# Cycle-averaged etch rate with polymer breakthrough

A time-multiplexed etch cuts the spaces between silicon lines by alternating two steps. A deposition step of length $t_d$ grows polymer on the floor of the space at the rate $D$. An etch step of length $t_e$ first removes this polymer at the rate $S$, and after breakthrough etches the bare silicon at the rate $E$. All three rates are positive and are measured as thickness per time, along the normal of the floor.

Let $h(t)\ge 0$ be the polymer thickness on the floor and $z(t)$ the depth of silicon removed since $t=0$, with $h(0)=h_0$ and $z(0)=0$. The model has three rules:

- In a deposition step, $\dot h=D$ and $\dot z=0$.
- In an etch step with $h>0$, $\dot h=-S$ and $\dot z=0$.
- In an etch step with $h=0$, $\dot h=0$ and $\dot z=E$.

The average rate is the long-time limit $R=\lim_{t\to\infty} z(t)/t$. The result to be derived is

$$
R=\begin{cases}
E\,\dfrac{t_e-D t_d/S}{t_e+t_d}, & \dfrac{t_e}{t_d}>\dfrac{D}{S},\\[2ex]
0, & \dfrac{t_e}{t_d}\le\dfrac{D}{S}.
\end{cases}
$$

## First derivation: following the film from cycle to cycle

Each cycle begins with its deposition step. Let $h_n$ be the film thickness after $n$ complete cycles. The next deposition raises it to $h_n+Dt_d$, and the etch step would need the time

$$
b_n=\frac{h_n+D t_d}{S}
$$

to remove this film. Two outcomes are possible.

**Film survives or is just removed,** $b_n\ge t_e$. No silicon is etched in this cycle, and

$$
h_{n+1}=h_n+D t_d-S t_e .
$$

**Film breaks through,** $b_n<t_e$. Silicon is etched for the remaining time $t_e-b_n$, so the cycle adds the depth $E(t_e-b_n)$, and $h_{n+1}=0$.

Both outcomes are contained in the map

$$
h_{n+1}=\max(0,\;h_n+D t_d-S t_e).
$$

The long-time behaviour depends on the sign of $St_e-Dt_d$.

**Case $St_e\le Dt_d$.** Since $h_n\ge0$,

$$
b_n\ge \frac{D t_d}{S}\ge t_e
$$

in every cycle. Silicon is never exposed to the etch for a finite time, so $z(t)=0$ at all times and $R=0$. At equality, a floor that starts bare is cleared at the very end of each etch step, which leaves no time for silicon.

**Case $St_e>Dt_d$.** Every cycle without breakthrough lowers the film by the same positive amount $St_e-Dt_d$. Because $h_n$ cannot become negative, a finite number $m$ of cycles brings it to zero. From then on each cycle starts with a bare floor, and its breakthrough time is

$$
t_b=\frac{D t_d}{S}<t_e .
$$

The film therefore returns to zero in each later cycle, and each later cycle removes the silicon depth

$$
p=E\,(t_e-t_b)=E\left(t_e-\frac{D t_d}{S}\right).
$$

After $N\ge m$ cycles the depth is $z_N=z_m+(N-m)p$, where $z_m$ is a fixed number. Division by the elapsed time gives

$$
\frac{z_N}{N(t_d+t_e)}=\frac{p}{t_d+t_e}+\frac{z_m-mp}{N(t_d+t_e)}\;\longrightarrow\;\frac{p}{t_d+t_e}.
$$

An incomplete last cycle adds at most $Et_e$ to the depth, and this bounded amount vanishes on division by $t$. The limit is thus the stated $R$.

## Second derivation: a balance and a running maximum

This derivation does not follow single cycles. Let $A(t)$ be the total time spent in deposition steps up to $t$, and $B(t)$ the total time spent in etch steps, so that $A+B=t$. The lengths of the individual steps are left free.

Silicon is etched at the rate $E$ or not at all. The etch time spent on bare silicon is therefore $z/E$, and the etch time spent on polymer is $B-z/E$. The polymer balance reads

$$
h(t)=h_0+D A(t)-S\left[B(t)-\frac{z(t)}{E}\right].
$$

Solved for the depth, it becomes

$$
z(t)=E\left[Y(t)+\frac{h(t)}{S}\right],\qquad
Y(t)=B(t)-\frac{D A(t)+h_0}{S}.
$$

The function $Y$ is known from the schedule, the rates $D$ and $S$, and the initial film $h_0$. It is the etch time supplied, less the etch time needed to remove all polymer supplied. The unknown $h(t)$ is eliminated by two bounds.

**Lower bound.** The depth never decreases, and $h\ge0$. For every $u$ between 0 and $t$,

$$
z(t)\ge z(u)\ge E\,Y(u).
$$

Also $z(t)\ge0$. Hence $z(t)$ is at least $E$ times the larger of zero and the greatest value that $Y$ has reached.

**Upper bound.** If the floor has been bare at some time up to $t$, let $s$ be the last such time. It exists because $h$ is continuous. Between $s$ and $t$ the floor is covered, so no silicon is etched, and

$$
z(t)=z(s)=E\,Y(s).
$$

If the floor has never been bare, $z(t)=0$. In both situations $z(t)$ does not exceed the lower bound. The two bounds coincide:

$$
z(t)=E\,\max\left\{0,\;\max_{0\le u\le t}Y(u)\right\}.
$$

**Long-time limit.** Suppose that the time fractions have limits, $A/t\to f_d$ and $B/t\to f_e$. Then

$$
\frac{Y(t)}{t}\to y=f_e-\frac{D}{S}f_d .
$$

For any $\varepsilon>0$ there is a time after which $Y(u)\le(y+\varepsilon)u$. Before that time $Y$ is bounded by some constant $C\ge0$. Therefore

$$
\max\left\{0,\frac{Y(t)}{t}\right\}\le\frac{z(t)}{E\,t}\le\max\left\{\frac{C}{t},\;y+\varepsilon,\;0\right\}.
$$

Letting $t\to\infty$ and then $\varepsilon\to0$ gives

$$
R=E\,\max\left\{0,\;f_e-\frac{D}{S}f_d\right\}.
$$

For equal cycles, $f_d=t_d/(t_d+t_e)$ and $f_e=t_e/(t_d+t_e)$. Insertion reproduces the stated result, including the zero rate for $t_e/t_d\le D/S$.

The same formula gives the depth at finite time. With equal cycles, $Y$ falls during deposition and rises during etching, so its greatest values after the start lie at the ends of cycles. There $Y=N(t_e-Dt_d/S)-h_0/S$, and

$$
z_N=E\,\max\left\{0,\;N\left(t_e-\frac{D t_d}{S}\right)-\frac{h_0}{S}\right\}.
$$

An initial film thus delays the etch without changing its long-time rate.

## Sub-second cycles for narrow lines

With $r=t_e/t_d$, the rate above threshold is

$$
R=E\,\frac{r-D/S}{1+r},\qquad
\frac{dR}{dr}=E\,\frac{1+D/S}{(1+r)^2}>0 .
$$

Shortening both steps by the same factor leaves $R$ unchanged, while the depth per cycle $p=R\,(t_d+t_e)$ shrinks by that factor. The depth per cycle can therefore be reduced without changing $R$.

Consider lines of initial width $W$ = 200 nm. Assume that wall silicon uncovered in one etch step is attacked sideways at a rate no greater than $E$, and that it is protected in all later cycles. Each wall then recedes by at most $p$, because the bare time in a cycle is at most $t_e-t_b$. The remaining width is at least $W-2p$. To guarantee a fraction $\kappa$ of the initial width, it suffices that

$$
p\le\frac{(1-\kappa)W}{2},
\qquad\text{or}\qquad
t_d+t_e\le\frac{(1-\kappa)W}{2R}.
$$

Take a model process with the assumed rates $D$ = 20 nm/s, $S$ = 60 nm/s and $E$ = 100 nm/s. The steps last $t_d$ = 0.08 s and $t_e$ = 0.12 s, and the required fraction is $\kappa$ = 0.9.

| Quantity | Value |
|---|---|
| Polymer deposited per cycle, $Dt_d$ | 1.60 nm |
| Breakthrough time, $t_b$ | 0.0267 s |
| Silicon depth per cycle, $p$ | 9.33 nm |
| Largest allowed depth per cycle | 10 nm |
| Average rate, $R$ | 46.7 nm/s |
| Longest allowed cycle at the same $r$ | 0.214 s |

The chosen cycle meets the width condition, and the longest allowed cycle is shorter than one second. If the etch step were shortened to 0.0267 s at the same $t_d$, the average rate would be zero.

The deposition rate of the model process, $D$ = 20 nm/s, is compared with 40 and 60 nm/s in a plot of $R$ against $r=t_e/t_d$, with $S$ = 60 nm/s and $E$ = 100 nm/s held fixed. Each curve stays at zero up to $r=D/S$ and rises beyond it. Faster deposition moves this threshold to larger $r$ and lowers the rate at the marked ratio of the chosen cycle, $r$ = 1.5.

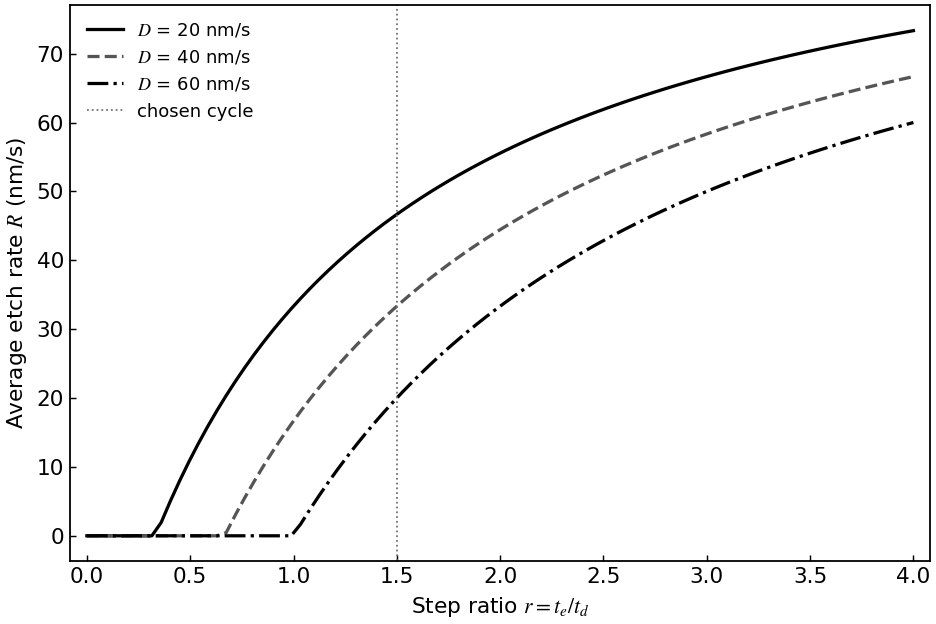

The start-up shows the agreement of the two derivations. Let an assumed film of 8 nm cover the floor at $t=0$. The map of the first derivation gives:

| Cycle | Film at end (nm) | Silicon removed in cycle (nm) |
|---|---|---|
| 1 | 2.40 | 0 |
| 2 | 0 | 5.33 |
| 3 | 0 | 9.33 |
| 4 | 0 | 9.33 |

The removed depths add up to 24 nm. The finite-time formula of the second derivation gives 24 nm for $N=4$.

## What each route assumes

Both routes rest on the three rules of the model. These contain the following premises:

- $D$, $S$ and $E$ stay constant over the averaging time, and so do not depend on the depth reached.
- The film has one thickness across the floor, so breakthrough occurs everywhere on the floor at once.
- Polymer blocks the silicon etch completely until its thickness is zero.
- The process switches between steps without delay, and no polymer forms on the floor during an etch step.

Neither route requires a floor that is bare at the start. The initial film need only be finite.

**The first route** assumes in addition that all cycles are equal. In return it gives the breakthrough time within a cycle and shows that, above threshold, the repeating cycle is reached after a finite number of cycles.

**The second route** does not require equal cycles. It assumes that the fractions of time spent in the two steps have long-time limits. In return it gives the depth at any time for any sequence of steps, and it shows that irregular step lengths with the same limiting time fractions give the same $R$.